# Fluctuation diamagnetism from a single Landau ladder

### At "Gaussian fluctuations above $T_c$": the premises

A slab of thickness $d$ lies in a uniform field $B>0$ along its normal $z$, at a temperature $T\ge T_c$. Units are SI, the pair charge is $-2e$, and $\Phi_0=\pi\hbar/e$. With the stiffness absorbed into the order parameter $\Psi$, the Ginzburg–Landau functional is

$$\mathcal F=\int\left[\frac{|\Psi|^2}{\xi^2}+\left|\left(\nabla+\frac{2\pi i}{\Phi_0}\mathbf A\right)\Psi\right|^2\right]d^3r,\qquad \xi=\xi_0\sqrt{\frac{T_c}{T-T_c}}. \tag{1}$$

Every result below rests on these premises:

- $\Psi$ is a classical, static field with weight $e^{-\mathcal F/k_BT}$.
- The quartic term is omitted, and the quadratic form (1) is used at all wavelengths.
- $\mathbf A$ is the potential of the applied field; the field of the fluctuation currents is omitted.
- The slab is laterally infinite, and $\partial_z\Psi=0$ on both faces.

Let $f$ be the free energy per volume, measured from its value at $B=0$. The magnetisation is $M=-\partial f/\partial B$ at fixed $T$, and $\chi=\lim_{B\to0}\mu_0M/B$.

The general statement to be recovered has two parts. Schmid's weak-field limits, for a thin film and for the bulk, are

$$\chi_{2D}=-\frac{\pi}{3}\frac{\mu_0k_BT\,\xi^2}{\Phi_0^2\,d},\qquad \chi_{3D}=-\frac{\pi}{6}\frac{\mu_0k_BT\,\xi}{\Phi_0^2}. \tag{2}$$

The Prange limits, at $T=T_c$, are

$$M_{2D}=-\frac{\ln2}{2}\frac{k_BT_c}{\Phi_0d},\qquad M_{3D}=-C\,\frac{k_BT_c\,B^{1/2}}{\Phi_0^{3/2}}, \tag{3}$$

with $C$ = 0.324.

### At "each mode contributes a logarithm": which modes, and how many

Put $b=2\pi B/\Phi_0$ and choose $\mathbf A=(-By,0,0)$. For a plane wave of wave number $q_1$ along the first axis, the in-plane operator becomes $-\partial_y^2+b^2(y-q_1/b)^2$. This is an oscillator with eigenvalues $b(2n+1)$. Counting the centres $q_1/b$ that lie inside the sample gives $b/2\pi=B/\Phi_0$ states per unit area in each level.

Across the slab the modes are $\cos k_jz$ with $k_j=j\pi/d$. The eigenvalues of the quadratic form are therefore

$$\lambda_{nj}=\xi^{-2}+k_j^2+2b\left(n+\tfrac12\right),\qquad n,j=0,1,2,\dots \tag{4}$$

A mode with complex amplitude $a$ contributes the factor $\int d^2a\,e^{-\lambda|a|^2/k_BT}=\pi k_BT/\lambda$ to the partition function. Its free energy is $k_BT\ln\lambda$ plus a constant common to all modes, with the real and imaginary parts of $a$ each supplying half. The constant cancels between two sets that hold equal numbers of modes.

### At "subtract the zero-field part": a model with one level

Keep the single thickness mode $j=0$. At $B=0$ its in-plane waves have eigenvalues $\xi^{-2}+q^2$, and an interval $d(q^2)$ holds $d(q^2)/4\pi$ of them per unit area. The cell $2bn<q^2<2b(n+1)$ thus holds $b/2\pi$ modes, the same number as level $n$. By (4), that level sits at the midpoint of the cell.

Define the $N$-level model by collapsing the lowest $N$ cells onto their levels and leaving the higher cells as they are at zero field. The number of modes is then independent of $B$. Introduce

$$x=\frac{1}{2b\xi^2}=\frac{B_*}{B},\qquad B_*=\frac{\Phi_0}{4\pi\xi^2},$$

and write $q^2=2bv$. The factors $2b$ cancel between the logarithms, which leaves

$$f=\frac{k_BTB}{\Phi_0d}\,g_N(x),\qquad g_N(x)=\sum_{n=0}^{N-1}\ln\left(x+n+\tfrac12\right)-\int_0^N\ln(x+v)\,dv. \tag{5}$$

For one level,

$$g_1(x)=\ln\left(x+\tfrac12\right)-(x+1)\ln(x+1)+x\ln x+1.$$

The logarithm is concave, so its midpoint value exceeds its mean over the cell, and $g_1>0$. Since $g_N(x)=\sum_{n=0}^{N-1}g_1(x+n)$, each collapsed cell raises the free energy.

### At "sum over the Landau levels": the closed form

The sum of logarithms in (5) is the logarithm of a ratio of gamma functions:

$$g_N(x)=\ln\frac{\Gamma(x+N+\frac12)}{\Gamma(x+\frac12)}-(x+N)\ln(x+N)+x\ln x+N.$$

This can be written as $g_N(x)=g(x)-g(x+N)$, where

$$g(x)=\tfrac12\ln2\pi-\ln\Gamma\left(x+\tfrac12\right)+x\ln x-x. \tag{6}$$

Stirling's series gives $g(x)=1/(24x)+O(x^{-3})$ at large $x$. Hence $g_N\to g$ as $N\to\infty$: with the mode numbers matched, the full ladder needs no cutoff.

Because $x\propto1/B$, the derivative of $Bg(x)$ with respect to $B$ is $m=g-xg'$. With $\psi$ the digamma function,

$$M_{2D}=-\frac{k_BT}{\Phi_0d}\,m(x),\qquad m(x)=\tfrac12\ln2\pi-\ln\Gamma\left(x+\tfrac12\right)+x\,\psi\left(x+\tfrac12\right)-x. \tag{7}$$

For $B\ll B_*$ we have $m\simeq1/(12x)=\pi B\xi^2/(3\Phi_0)$, which gives $\chi_{2D}$ of (2). At $T_c$ we have $x=0$ for every $B>0$, and $\Gamma(\frac12)=\sqrt\pi$ gives $m(0)=g(0)=\frac12\ln2$, which is the film value in (3).

The film value is independent of $B$ because at $T_c$ the ratio of each level to the eigenvalues of its cell contains no field. The field then enters $f$ through the degeneracy alone, and $f$ is linear in $B$. It follows that the limits $B\to0$ and $T\to T_c$ do not commute: taking $B\to0$ first gives $M=0$.

### At "all levels are needed": why the ladder is the smallest model

At $T_c$ the $N$-level model has the coefficient $g_N(0)=\frac12\ln2-g(N)$. One level gives $g_1(0)=1-\ln2$, which is 88.5 percent of the full value. The deficit $g(N)$ is positive for every finite $N$ and falls as $1/(24N)$.

In a weak field, $x\gg1$, the same closed form gives

$$g_N(x)\simeq\frac{1}{24}\left(\frac1x-\frac1{x+N}\right),\qquad \frac{g_N(x)}{g(x)}\simeq\frac{N}{x+N}.$$

At fixed $N$ and $B\to0$, $g_N$ tends to $N/(24x^2)$. Then $f\propto B^3$, and the susceptibility vanishes. Half of the weak-field free energy requires $N\simeq x$ levels, which are those with $q<1/\xi$, and their number grows without bound as $B\to0$. Among the truncations (5), one complete ladder is therefore the smallest model that gives either film coefficient in full.

### At "the response is diamagnetic": sign and bounds

Frullani's integral, $\ln(\alpha/\beta)=\int_0^\infty(e^{-\beta t}-e^{-\alpha t})\,dt/t$ for $\alpha,\beta>0$, turns the sum over levels into a geometric series:

$$g(x)=\int_0^\infty\frac{dt}{t}\,e^{-xt}K(t),\qquad K(t)=\frac1t-\frac{1}{2\sinh(t/2)}. \tag{8}$$

The partial-fraction expansion of $1/\sinh$ gives

$$K(t)=2t\sum_{p=1}^\infty\frac{(-1)^{p+1}}{t^2+4\pi^2p^2}. \tag{9}$$

The terms alternate and decrease in size, so $K>0$. Dropping $t^2$ from the denominators turns the series into $t/24$. The difference $t/24-K$ is again an alternating series with decreasing terms and a positive first term, so $K<t/24$.

From (8), $m(x)=\int_0^\infty(1+xt)\,e^{-xt}K(t)\,dt/t$. The factor $(1+xt)e^{-xt}$ decreases with $x$, so $m$ decreases too, and for $x>0$

$$0<m(x)<\tfrac12\ln2,\qquad m(x)<\frac1{12x}. \tag{10}$$

The film is thus diamagnetic at every field. Its Schmid and Prange expressions, taken with the prefactor $k_BT$, are both upper bounds on $|M_{2D}|$.

### At "in three dimensions": adding the thickness modes

By (4), mode $j$ is the same ladder with $x$ replaced by $x_j=x+k_j^2/2b$. Each $x_j$ is proportional to $1/B$, so the slab has

$$M=-\frac{k_BT}{\Phi_0d}\sum_{j=0}^\infty m(x_j). \tag{11}$$

For $T>T_c$, the last bound in (10) allows the weak-field limit to be taken term by term. The partial-fraction expansion of $\coth$ gives

$$\sum_{j=0}^\infty\frac1{\xi^{-2}+k_j^2}=\frac{\xi^2}{2}+\frac{d\,\xi}{2}\coth\frac d\xi,$$

and therefore

$$\chi=-\frac\pi6\frac{\mu_0k_BT}{\Phi_0^2}\left(\frac{\xi^2}{d}+\xi\coth\frac d\xi\right). \tag{12}$$

The bracket tends to $2\xi^2/d$ for $d\ll\xi$ and to $\xi$ for $d\gg\xi$. These are the two cases of (2). By (1), the film susceptibility varies near $T_c$ as $(T-T_c)^{-1}$ and the bulk susceptibility as $(T-T_c)^{-1/2}$.

For the bulk at arbitrary field, let $d\to\infty$, so that $d^{-1}\sum_j\to\int_0^\infty dk/\pi$. The substitution $k=u\sqrt{2b}$ gives

$$f=k_BT\left(\frac{B}{\Phi_0}\right)^{3/2}G(x),\qquad M_{3D}=-\frac{k_BT\,B^{1/2}}{\Phi_0^{3/2}}\,W(x), \tag{13}$$

$$G(x)=\frac2{\sqrt\pi}\int_0^\infty g(x+u^2)\,du,\qquad W(x)=\frac2{\sqrt\pi}\int_0^\infty m(x+u^2)\,du.$$

Since $m$ decreases and obeys (10), $W(x)$ lies below both $W(0)$ and its weak-field form $\sqrt{\pi/x}/12$ for $x>0$.

### At "a numerical constant": the closed form of $C$

At $T_c$, (13) gives $f\propto B^{3/2}$, so $C=W(0)=\frac32G(0)$. Inserting (8) and doing the Gaussian integral over $u$ gives

$$G(0)=\int_0^\infty t^{-3/2}K(t)\,dt.$$

The partial sums of (9) are bounded by the first term, so the series may be integrated term by term. With $\int_0^\infty t^{-1/2}\,dt/(t^2+s^2)=\pi/(\sqrt2\,s^{3/2})$ and $s=2\pi p$,

$$C=\frac{3}{4\sqrt\pi}\sum_{p=1}^\infty\frac{(-1)^{p+1}}{p^{3/2}}=\frac{3}{4\sqrt\pi}\left(1-\frac1{\sqrt2}\right)\zeta\left(\tfrac32\right). \tag{14}$$

Here $\zeta$ is the Riemann zeta function, and the value is $C$ = 0.32377.

The $N$-level model has its own bulk function $G_N$, defined with $g_N$ in place of $g$. Applying $\int_0^\infty\ln[(u^2+\alpha)/(u^2+\beta)]\,du=\pi(\sqrt\alpha-\sqrt\beta)$ to each cell gives

$$G_N(0)=2\sqrt\pi\left[\sum_{n=0}^{N-1}\sqrt{n+\tfrac12}-\tfrac23N^{3/2}\right].$$

The table lists the fraction of the full free energy that $N$ levels supply.

| $N$ | Film at $T_c$: $g_N(0)/g(0)$ | Bulk at $T_c$: $G_N(0)/G(0)$ | Film at $x=10$: $g_N/g$ |
|---|---|---|---|
| 1 | 0.885 | 0.664 | 0.0908 |
| 2 | 0.941 | 0.759 | 0.167 |
| 10 | 0.988 | 0.892 | 0.500 |

One level supplies more than half of each Prange coefficient, but less than a tenth of the film's free energy at $B=B_*/10$.

### At "thin" and "thick": compared with which length

In a weak field, (12) compares $d$ with $\xi$. At $T_c$ that length is infinite, and the criterion has to come from (11).

The last bound in (10), with $x_j\ge\pi\Phi_0j^2/(4Bd^2)$, shows that the modes $j\ge1$ add less than $\pi Bd^2/(18\Phi_0)$ to the sum. At $T_c$ this gives

$$0<\frac{M}{M_{2D}}-1<\frac{\pi Bd^2}{9\,\Phi_0\ln2}. \tag{15}$$

Because $m$ decreases, the sum in (11) exceeds the corresponding integral by less than its first term. At $T_c$ this gives

$$0<\frac{M}{M_{3D}}-1<\frac{\ln2}{2C\,d}\sqrt{\frac{\Phi_0}{B}}. \tag{16}$$

The film formula in (3) therefore holds for $d\ll\sqrt{\Phi_0/B}$, and the bulk formula for $d\gg\sqrt{\Phi_0/B}$.

### At "putting in numbers": a model disordered layer

Take a model disordered nitride superconductor with an assumed $T_c$ of 4 K and an assumed $\xi_0$ of 10 nm. Disorder enters (1) through these two parameters, and the values below belong to this model. Consider a thin layer of 10 nm and a thick layer of 2000 nm.

At $T_c$ and $B$ = 50 mT, (3) gives $M_{2D}$ = −0.926 A/m for the thin layer and $M_{3D}$ = −0.0425 A/m for the bulk. By (15), the thin layer exceeds its one-ladder value in magnitude by less than 0.122 percent. By (16), the thick layer exceeds the bulk value in magnitude by less than 11 percent.

At $(T-T_c)/T_c$ = 0.01, the coherence length is 100 nm and $B_*$ = 16.5 mT. Equation (2) gives $\chi_{2D}$ = −1.72 × 10⁻⁵ for the thin layer and $\chi_{3D}$ = −8.58 × 10⁻⁷ for the bulk. The slab formula (12) gives 1.0017 times $\chi_{2D}$ for the thin layer and 1.05 times $\chi_{3D}$ for the thick one.

At this temperature, (7) gives the following values for the thin layer. The last two columns are the ratios of $M_{2D}$ to its Schmid and Prange expressions.

| $B/B_*$ | $B$ (mT) | $M_{2D}$ (A/m) | $12x\,m(x)$ | $m(x)/m(0)$ |
|---|---|---|---|---|
| 0.1 | 1.65 | −0.0225 | 0.999 | 0.0240 |
| 1 | 16.5 | −0.206 | 0.915 | 0.220 |
| 4 | 65.8 | −0.524 | 0.583 | 0.560 |
| 20 | 329 | −0.815 | 0.181 | 0.872 |

For the bulk at the same fields, (13) gives the corresponding values and ratios.

| $B/B_*$ | $M_{3D}$ (A/m) | $12\sqrt{x/\pi}\,W(x)$ | $W(x)/C$ |
|---|---|---|---|
| 0.1 | −0.00112 | 1.00 | 0.144 |
| 1 | −0.0109 | 0.965 | 0.440 |
| 4 | −0.0356 | 0.792 | 0.723 |
| 20 | −0.102 | 0.453 | 0.925 |

All the ratios lie below one, as the bounds require. The Schmid and Prange expressions cross at $B/B_*=6\ln2$ = 4.16 for the film and at $B/B_*=(12C)^2/\pi$ = 4.80 for the bulk. Since $B_*\propto T-T_c$, the range of fields in which the response is linear shrinks to zero as $T\to T_c$.

Both magnetisations follow their Schmid lines for $B\ll B_*$ and bend over towards the Prange limit for $B\gg B_*$, staying below both bounds throughout. The figure shows the film result (7) and the bulk result (13) against $B/B_*$ at fixed $T>T_c$, each divided by its Prange expression, so that the curves contain no material parameter. Near the crossings of the limits, at $B/B_*$ = 4.16 for the film and 4.80 for the bulk, neither limit is a good approximation.

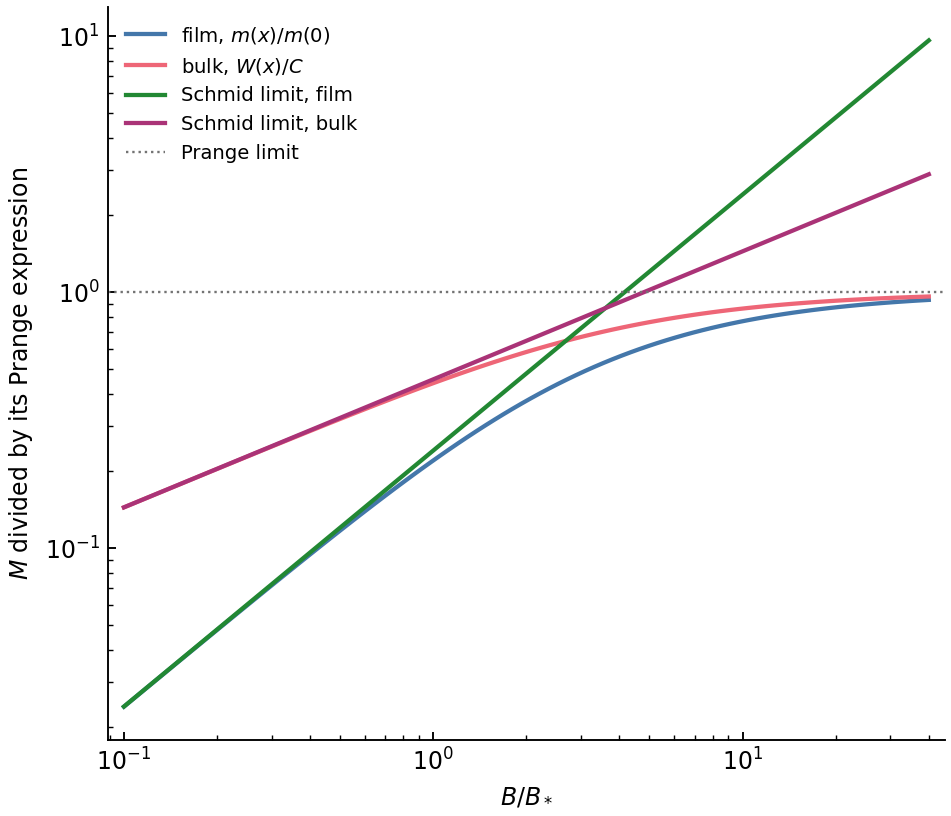

